THE HOOK-LENGTH FORMULA AND THE SU(4) SINGLETS OF EIGHT SITES

1. Premises and conventions

A partition λ = [λ₁, λ₂, …] of an integer n ≥ 0 is a list of non-negative integers with λ₁ ≥ λ₂ ≥ … and sum n. Its diagram, or shape, has λᵢ boxes in row i. Rows are aligned on the left and numbered from the top, columns are numbered from the left, and box (i, k) lies in row i and column k. A finite set of boxes is therefore a diagram when, together with each of its boxes, it contains all the boxes above that box and all those to its left. Rows of length zero may be appended without changing the diagram. The diagram with no boxes is written ∅.

The length of column k is written λ′ₖ. The statement that box (i, k) belongs to the diagram then has two equivalent forms, k ≤ λᵢ and i ≤ λ′ₖ.

A standard Young tableau of shape λ is a filling of the boxes with the numbers 1, …, n, each used once, that increases along each row and down each column. Let f(λ) be the number of these tableaux. We set f(∅) = 1 and 0! = 1, and give an empty product the value 1.

One theorem of representation theory, due to Young and Specht, is taken as a premise. Over the complex numbers, the irreducible representations S(λ) of the permutation group Sₙ are labelled by the partitions of n, and S(λ) has a basis labelled by the standard tableaux of shape λ. Its dimension is thus f(λ), and finding the dimension is a counting problem.

The hook of a box consists of the box itself, the boxes to its right in the same row, and the boxes below it in the same column. The hook length is the number of these boxes:

h(i, k) = (λᵢ − k) + (λ′ₖ − i) + 1.   (1)

Write H(λ) for the product of the hook lengths of all n boxes. The aim is to express f(λ) through H(λ), and then to find the sum of f(λ)² over all shapes with n boxes. At each line marked “Predict”, work out your answer before reading on.

2. Removing the largest entry

Predict: in which boxes of a standard tableau can the number n stand?

Any entry to the right of n, or below it, would have to exceed n. So n stands in a box with no neighbour to the right and none below. Call such a box a corner. Row i ends in a corner when λᵢ > λᵢ₊₁.

Deleting the corner that holds n leaves a standard tableau with n − 1 boxes. Conversely, take any standard tableau of the shape that remains when a corner is removed, restore the corner and write n in it. The result is standard, because n exceeds every other entry. The two operations undo each other, so for n ≥ 1

f(λ) = Σ f(μ),   (2)

where μ runs over the shapes obtained from λ by removing one corner.

Predict: what does (2) give for the shape [3,2]?

A single row or a single column has one standard filling. Hence f([2,1]) = f([2]) + f([1,1]) = 2. Next, f([2,2]) = f([2,1]) = 2 and f([3,1]) = f([3]) + f([2,1]) = 3. Finally f([3,2]) = f([2,2]) + f([3,1]) = 5.

In the same way, equation (2) and the value f(∅) = 1 fix f for every shape, one value of n after another. A formula that has this starting value and obeys this recurrence must therefore equal f.

3. Shifted row lengths and a candidate formula

Fix an integer r ≥ 1 and consider all shapes with at most r non-empty rows, padded with zeros to r rows, with the convention λᵣ₊₁ = 0. Removing a corner does not lead out of this family. Define the shifted row lengths

ℓᵢ = λᵢ + r − i,   i = 1, …, r.   (3)

Since ℓᵢ − ℓᵢ₊₁ = λᵢ − λᵢ₊₁ + 1 ≥ 1, they decrease strictly: ℓ₁ > ℓ₂ > … > ℓᵣ ≥ 0. The shifts r − i add up to m = r(r − 1)/2, so

ℓ₁ + … + ℓᵣ = n + m.   (4)

Removing a box from row i lowers ℓᵢ by 1 and leaves the other shifted lengths alone.

Predict: what happens to the list ℓ if you lower ℓᵢ by 1 when row i does not end in a corner?

There are two cases. If i < r, then λᵢ = λᵢ₊₁, and the lowered value ℓᵢ − 1 coincides with ℓᵢ₊₁. If i = r, then λᵣ = 0, and the value being lowered is ℓᵣ = 0.

A function that vanishes whenever two of its arguments coincide is the Vandermonde product

Δ(x) = ∏ᵢ<ⱼ (xᵢ − xⱼ),   (5)

taken over all pairs with 1 ≤ i < j ≤ r. It has m linear factors, so it is homogeneous of degree m. It equals the Vandermonde determinant whose row i contains the powers of xᵢ from the power r − 1 down to the power 0. Exchanging two variables exchanges two rows, and so reverses the sign of Δ.

For the second case we use factorials in the denominator. For ℓ ≥ 1 we have 1/(ℓ − 1)! = ℓ/ℓ!, and the right side of this equation vanishes at ℓ = 0. These two devices are combined in the candidate

Φ(λ) = n! Δ(ℓ)/(ℓ₁! ℓ₂! … ℓᵣ!).   (6)

Predict: does Φ have the required starting value?

For the empty shape, ℓᵢ = r − i and ℓᵢ − ℓⱼ = j − i. At fixed i, the product of these differences over j = i + 1, …, r is (r − i)!, which is ℓᵢ!. Thus Δ(ℓ) cancels the whole denominator, and Φ(∅) = 0! = 1.

4. What the recurrence demands

Let eᵢ be the list with 1 in place i and 0 in the other places. For a shape with n ≥ 1 boxes define, for each row,

Tᵢ = (n − 1)! ℓᵢ Δ(ℓ − eᵢ)/(ℓ₁! ℓ₂! … ℓᵣ!).   (7)

If row i ends in a corner, then ℓᵢ ≥ 1 and ℓᵢ/ℓᵢ! = 1/(ℓᵢ − 1)!. In that case Tᵢ is Φ(μ) for the shape μ that lacks this corner. If row i does not end in a corner, the two cases of section 3 apply. For i < r, two entries of ℓ − eᵢ coincide and Δ(ℓ − eᵢ) = 0. For i = r, the factor ℓᵣ is zero. In both cases Tᵢ = 0.

The sum over corners can therefore be extended to a sum over all r rows:

Σ Φ(μ) = [(n − 1)!/(ℓ₁! … ℓᵣ!)] Σᵢ ℓᵢ Δ(ℓ − eᵢ).   (8)

Predict: what must the last sum equal if Φ is to obey (2)?

Comparison of (8) with (6) shows that it must equal n Δ(ℓ). By (4), this is (ℓ₁ + … + ℓᵣ − m) Δ(ℓ). What remains to be proved is an identity between polynomials, with no further reference to tableaux.

5. The polynomial identity

Replace the integers ℓᵢ by independent variables xᵢ, and the step −1 by a variable t. Define

G(x, t) = Σᵢ xᵢ Δ(x + t eᵢ).   (9)

Predict: evaluate G for r = 2 and factorise it. Which factor do you expect for general r?

For two variables,

G = x₁(x₁ + t − x₂) + x₂(x₁ − x₂ − t) = (x₁ + x₂ + t)(x₁ − x₂).

The factor x₁ − x₂ is Δ. The following three steps show that Δ is a factor for every r, and determine the other factor.

First, G is antisymmetric in the x variables. Exchange xᵢ and xⱼ. A term of (9) whose index is neither i nor j changes sign, because Δ does. The term with index i becomes xⱼ times a Vandermonde product with xⱼ + t in place i and xᵢ in place j. Exchanging these two arguments back shows that it equals −xⱼ Δ(x + t eⱼ), which is minus the original term j. Likewise the term j becomes minus the original term i. The whole sum changes sign.

Second, Δ divides G. By antisymmetry, G vanishes when xᵢ = xⱼ, so by the factor theorem xᵢ − xⱼ divides G. These m linear factors are irreducible, and no two are proportional. Unique factorisation of polynomials then implies that their product Δ divides G. Every term of (9) is homogeneous of degree m + 1 in the variables x and t taken together, while Δ has degree m. The quotient is therefore linear:

G(x, t) = [A(x) + B t] Δ(x),   (10)

where A is a linear form in the x variables and B is a constant.

Predict: which two operations on (9) and (10) will isolate A and B?

The third step is to set t = 0, and then to differentiate with respect to t at t = 0. Setting t = 0 in (9) gives (x₁ + … + xᵣ) Δ(x), so A = x₁ + … + xᵣ. Differentiating both expressions for G gives

B Δ = Σᵢ xᵢ ∂Δ/∂xᵢ = m Δ.

The last equality is Euler’s theorem for a homogeneous function of degree m. Hence B = m, and

Σᵢ xᵢ Δ(x + t eᵢ) = (x₁ + … + xᵣ + m t) Δ(x).   (11)

6. Closing the induction

Put x = ℓ and t = −1 in (11). By (4) the bracket becomes (n + m) − m = n, so

Σᵢ ℓᵢ Δ(ℓ − eᵢ) = n Δ(ℓ).

Insert this in (8). Since n (n − 1)! = n!, the result is Σ Φ(μ) = Φ(λ), which is recurrence (2).

Now argue by induction on n. For n = 0, both Φ and f equal 1. If they agree on all shapes of the family with n − 1 boxes, then for a shape with n boxes Φ(λ) = Σ Φ(μ) = Σ f(μ) = f(λ). We have proved

f(λ) = n! ∏ᵢ<ⱼ (ℓᵢ − ℓⱼ)/(ℓ₁! ℓ₂! … ℓᵣ!).   (12)

Predict: does the right side change if you append a row of length zero?

It does not. The proof holds for any r ≥ 1 that is at least the number of non-empty rows, and the left side does not depend on r.

7. From shifted lengths to hooks

By (1), the hook lengths of the shape [3,2] are

4  3  1
2  1

With r = 2 its shifted lengths are ℓ₁ = 4 and ℓ₂ = 2.

Predict: which of the integers from 1 to ℓ₁ is missing from the first row of hook lengths, and how is it formed from ℓ₁ and ℓ₂?

The missing integer is 2, which is ℓ₁ − ℓ₂. The general statement to be proved is this: the hook lengths of row i, together with the differences ℓᵢ − ℓⱼ for j > i, are the integers 1, …, ℓᵢ, each occurring once.

Begin with the hook lengths. When k increases by 1, the term λᵢ − k in (1) falls by 1 and λ′ₖ does not increase. The λᵢ hook lengths of the row are therefore distinct. Each is at least 1. In a non-empty row the largest is h(i, 1) = λᵢ + λ′₁ − i, which is at most ℓᵢ because λ′₁ ≤ r.

Next take the differences. There are r − i of them, and they are distinct because the ℓⱼ decrease strictly. They lie between 1 and ℓᵢ because 0 ≤ ℓⱼ < ℓᵢ.

The two lists together have λᵢ + r − i = ℓᵢ members, all in the range from 1 to ℓᵢ. It remains to show that no number is in both lists. From (1) and (3),

h(i, k) − (ℓᵢ − ℓⱼ) = (λⱼ − k) + (λ′ₖ − j) + 1.   (13)

Predict: why can the right side not vanish? Consider whether box (j, k) belongs to the diagram.

If it belongs, then λⱼ ≥ k and λ′ₖ ≥ j, so the right side is at least 1. If it does not, then λⱼ ≤ k − 1 and λ′ₖ ≤ j − 1, so the right side is at most −1. In neither case is it zero.

We thus have ℓᵢ distinct integers between 1 and ℓᵢ, and they must fill that range. Multiplying them gives, for each row i,

∏ₖ h(i, k) × ∏ⱼ (ℓᵢ − ℓⱼ) = ℓᵢ!,   (14)

where k runs from 1 to λᵢ and j from i + 1 to r. Now multiply (14) over all rows. The hook lengths combine into H(λ) and the differences into Δ(ℓ):

H(λ) Δ(ℓ) = ℓ₁! ℓ₂! … ℓᵣ!.

Substitution in (12) gives the hook-length formula,

f(λ) = n!/H(λ) = n! ∏ᵢ<ⱼ (ℓᵢ − ℓⱼ)/(ℓ₁! ℓ₂! … ℓᵣ!).   (15)

It holds for every partition of every n ≥ 0, and by the premise of section 1 it is the dimension of the complex irreducible representation S(λ). For [3,2] it gives 5!/(4·3·1·2·1) = 5, as the recurrence did.

Predict: what happens to f when the diagram is transposed, so that rows become columns?

Transposition exchanges the horizontal and vertical parts of each hook and preserves its length. A shape and its transpose therefore have the same H and the same f.

8. The sum of the squares

In a standard tableau, the boxes holding 1, …, k form a diagram for each k, because entries above or to the left of a box are smaller than its own. A standard tableau is thus the same thing as a way of building λ from ∅ one box at a time, with a diagram at each stage. It follows that f(λ)² counts the ways of building λ and then dismantling it again.

To count these round trips, assign a basis vector |λ⟩ to every diagram, now with no limit on the number of rows. Define two linear operators. U|λ⟩ is the sum of the vectors of all diagrams obtained by adding one box to λ. D|λ⟩ is the sum of the vectors of all diagrams obtained by removing one corner, with D|∅⟩ = 0. Counting the ways up and the ways down gives

Uⁿ|∅⟩ = Σ f(λ)|λ⟩,   Dⁿ|λ⟩ = f(λ)|∅⟩,

where λ has n boxes and the sum covers all such shapes. Consequently

DⁿUⁿ|∅⟩ = [Σ f(λ)²] |∅⟩.   (16)

Predict: what is DU − UD? Try it on the diagram with one box.

For that diagram, DU returns the original vector twice, once through [2] and once through [1,1], while UD returns it once, through ∅. The difference acts as the identity. To prove this in general, compare the coefficients of |μ⟩ in DU|λ⟩ and UD|λ⟩, where λ and μ both have n boxes.

Suppose μ ≠ λ. The union and the intersection of two diagrams are again diagrams, by the description in section 1. The union has at least n + 1 boxes, so a diagram of n + 1 boxes that contains both shapes must be their union. The coefficient in DU|λ⟩ is therefore 1 if the union has n + 1 boxes, and 0 otherwise. In the same way, the coefficient in UD|λ⟩ is 1 if the intersection has n − 1 boxes, and 0 otherwise. The sizes of union and intersection add up to 2n, so these two conditions are equivalent and the coefficients cancel.

Suppose μ = λ. The coefficient in DU|λ⟩ is the number of places where a box can be added, and that in UD|λ⟩ is the number of corners. Group the non-empty rows into s blocks of equal length. Each block has one corner, at the end of its last row. A box can be added at the end of the first row of each block, or in a new row at the bottom. The difference is (s + 1) − s = 1. Hence

DU − UD = 1.   (17)

Predict: use (17) to move D to the right through n factors of U.

The result is DUⁿ = UⁿD + nUⁿ⁻¹. For n = 1 this is (17), and the step from n to n + 1 is

DUⁿ⁺¹ = (UⁿD + nUⁿ⁻¹)U = Uⁿ(UD + 1) + nUⁿ = Uⁿ⁺¹D + (n + 1)Uⁿ.

Since D|∅⟩ = 0, we obtain DUⁿ|∅⟩ = nUⁿ⁻¹|∅⟩. Applying D another n − 1 times brings down the factors n − 1, …, 1, so DⁿUⁿ|∅⟩ = n!|∅⟩. Comparison with (16) gives

Σ f(λ)² = n!,   (18)

with the sum over all partitions of n. The squared dimensions of the irreducible representations add up to the order of Sₙ.

9. Numerical illustration: SU(4) singlets of eight sites

Take a model of n = 8 distinguishable sites with one particle on each. A particle has spin ½ and a choice of two orbitals, so each site has four states. The state space is the tensor product of eight copies of ℂ⁴, of dimension 4⁸ = 65536. An element g of SU(4) acts by the same 4 × 4 matrix on every site, and S₈ permutes the states of the sites. A singlet is a state left unchanged by every g.

Two known theorems apply to this tensor product. By Schur–Weyl duality it is a direct sum of spaces V(λ) ⊗ S(λ), one for each shape with eight boxes and at most four rows. SU(4) acts irreducibly on V(λ), the permutations act on S(λ), and a shape with four equal rows of length k carries the representation (det g)ᵏ. By Weyl’s dimension formula, with r = 4 in (3), V(λ) has dimension

d(λ) = ∏ᵢ<ⱼ (ℓᵢ − ℓⱼ)/(j − i).   (19)

Predict: which shape contains the singlets?

Each factor of (19) equals 1 + (λᵢ − λⱼ)/(j − i), which is at least 1. So d = 1 requires all four rows to be equal, and with eight boxes the shape is [2,2,2,2]. It carries (det g)² = 1, so its states are singlets. The number of independent singlets is therefore f([2,2,2,2]).

Predict: write down the hook lengths of this shape and evaluate both forms of (15).

The hook lengths are

5  4
4  3
3  2
2  1

Their product is H = 2880, and 8! = 40320. Hence

f([2,2,2,2]) = 40320/2880 = 14.

For the second form, ℓ = (5, 4, 3, 2). The product of differences is Δ(ℓ) = 1·2·3·1·2·1 = 12, and the denominator is 5! 4! 3! 2! = 34560. Hence

f([2,2,2,2]) = 40320 × 12/34560 = 14.

Predict: can you reach the same number from recurrence (2) alone?

Label a shape of at most two columns by its column lengths p ≥ q. For q ≥ 1, its count is the sum of the counts for (p − 1, q) and (p, q − 1), where the first is omitted if p = q. For q = 0 the count is 1. With q running from 0 to p along each line, the counts are

p = 1:  1, 1
p = 2:  1, 2, 2
p = 3:  1, 3, 5, 5
p = 4:  1, 4, 9, 14, 14

The last entry belongs to [2,2,2,2] and agrees with both forms of (15).

To place the singlets within the whole state space, apply (15) and (19) to all shapes with eight boxes and at most four rows:

[8]:  f = 1, d = 165
[7,1]:  f = 7, d = 315
[6,2]:  f = 20, d = 360
[6,1,1]:  f = 21, d = 189
[5,3]:  f = 28, d = 280
[5,2,1]:  f = 64, d = 256
[5,1,1,1]:  f = 35, d = 35
[4,4]:  f = 14, d = 105
[4,3,1]:  f = 70, d = 175
[4,2,2]:  f = 56, d = 84
[4,2,1,1]:  f = 90, d = 45
[3,3,2]:  f = 42, d = 45
[3,3,1,1]:  f = 56, d = 20
[3,2,2,1]:  f = 70, d = 15
[2,2,2,2]:  f = 14, d = 1

The products f d add up to 65536, the dimension of the state space.

Predict: will the squares f² in this list add up to 8!?

They add up to 33324, which is less, because (18) also includes the shapes with five or more rows. Those are the transposes of the shapes with λ₁ ≥ 5, which are the first seven of the list. Transposition preserves f, so they contribute a further 6996. The total is 40320 = 8!, as (18) requires.

Finally, let the Hamiltonian be any real linear combination of the operators that exchange the states of two sites. It is built from permutations, so within V(λ) ⊗ S(λ) it acts on the factor S(λ) and leaves V(λ) unchanged. Among the 65536 dimensions of the eight-site model, the singlets span a subspace of dimension 14, and their energies are the eigenvalues of a 14 × 14 matrix.

The dimension of the singlet subspace, f([k,k,k,k]) from (15), is plotted on a logarithmic scale for n = 4k sites with four states each, together with the dimension 4ⁿ of the whole state space. It grows from 1 at four sites through 14 at eight to 24024 at n = 16. The gap between the points and the line widens all the same, so the singlets make up an ever smaller fraction of the state space.

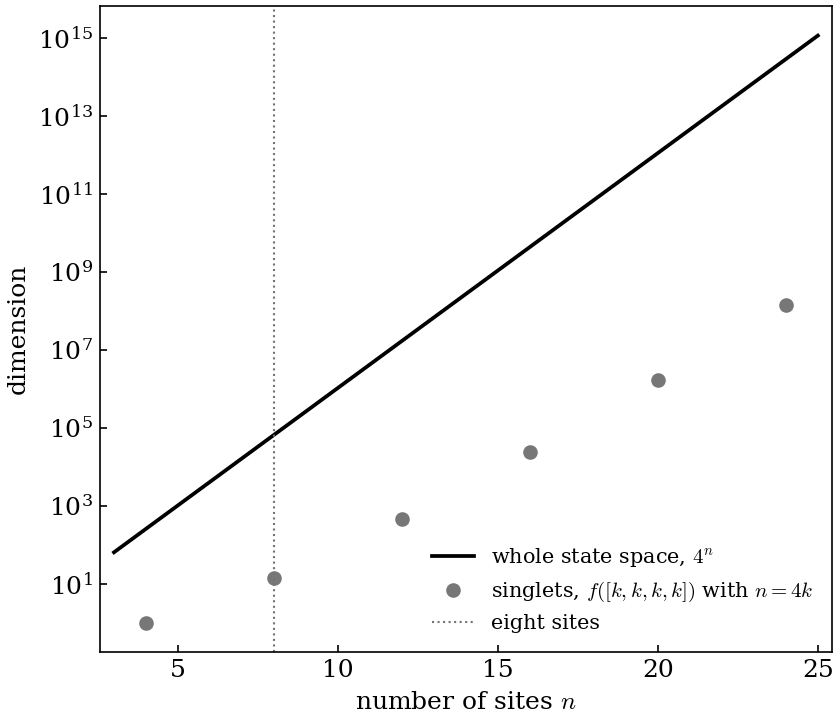

